The red residual in (b) does average to zero, but the energy it feeds in doesn't, so halving the step once or twice won't rescue the "last output" rule. Here $n$ are the auxiliary populations, $q[n]$ is what one diagonalization returns, and $r=q[n]-n$. With nuclear kinetic energy $T$ and a constant positive interaction $\gamma$, the sum $T+U_{shadow}$ changes at the rate $\gamma\,r\,\dot n$. So compare the sign of $r$ in (b) with the slope of $n$ in (a).

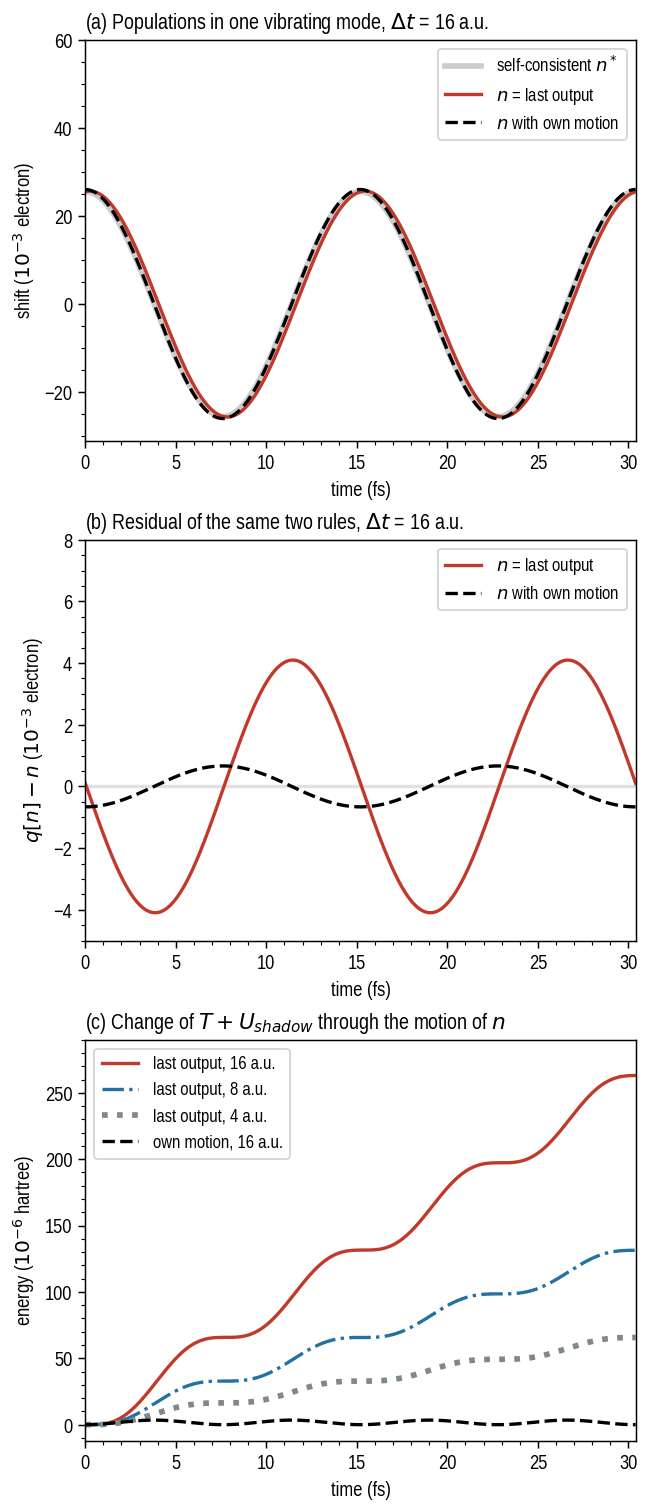

Take red near 4 fs, then near 11.5 fs. The residual has changed sign, but so has the slope of $n$. Their product is positive both times: heating on the way down and on the way up. The dashed residual instead peaks where $n$ turns round, so its product with the slope changes sign every quarter period, and the energy is handed back.

Now to your target: at most $10\times10^{-6}$ hartree gained over these 30 fs. In (c), compare the right-hand ends of the three "last output" curves. Each halving of the step only halves the gain. The dotted curve, at 4 a.u., still ends about 6.5 times above your limit, so you'd need

$$\Delta t\approx 4/6.5\approx0.6\ \text{a.u.}$$

That is about 26 times as many diagonalizations as at 16 a.u., and a run ten times longer would need a step ten times smaller again.

**I'd choose $n$ with its own motion**, $\ddot n=\omega^2 r$, integrated time-reversibly. It also costs one diagonalization per step, and at 16 a.u. it stays within your limit throughout (c).

Two checks before you copy that setting:

- **Nuclear motion:** (c) counts only energy exchanged through $n$. The integration error of the nuclei comes on top, and may force a step below 16 a.u.
- **Electronic response:** these curves are a linear-response model of one mode, with response strength $s=0.52$ and $\omega^2\Delta t^2=1$. Stability requires $\omega^2\Delta t^2(1+s)<4$. In a small-gap system $s$ can be much larger, so lower $\omega\Delta t$ there.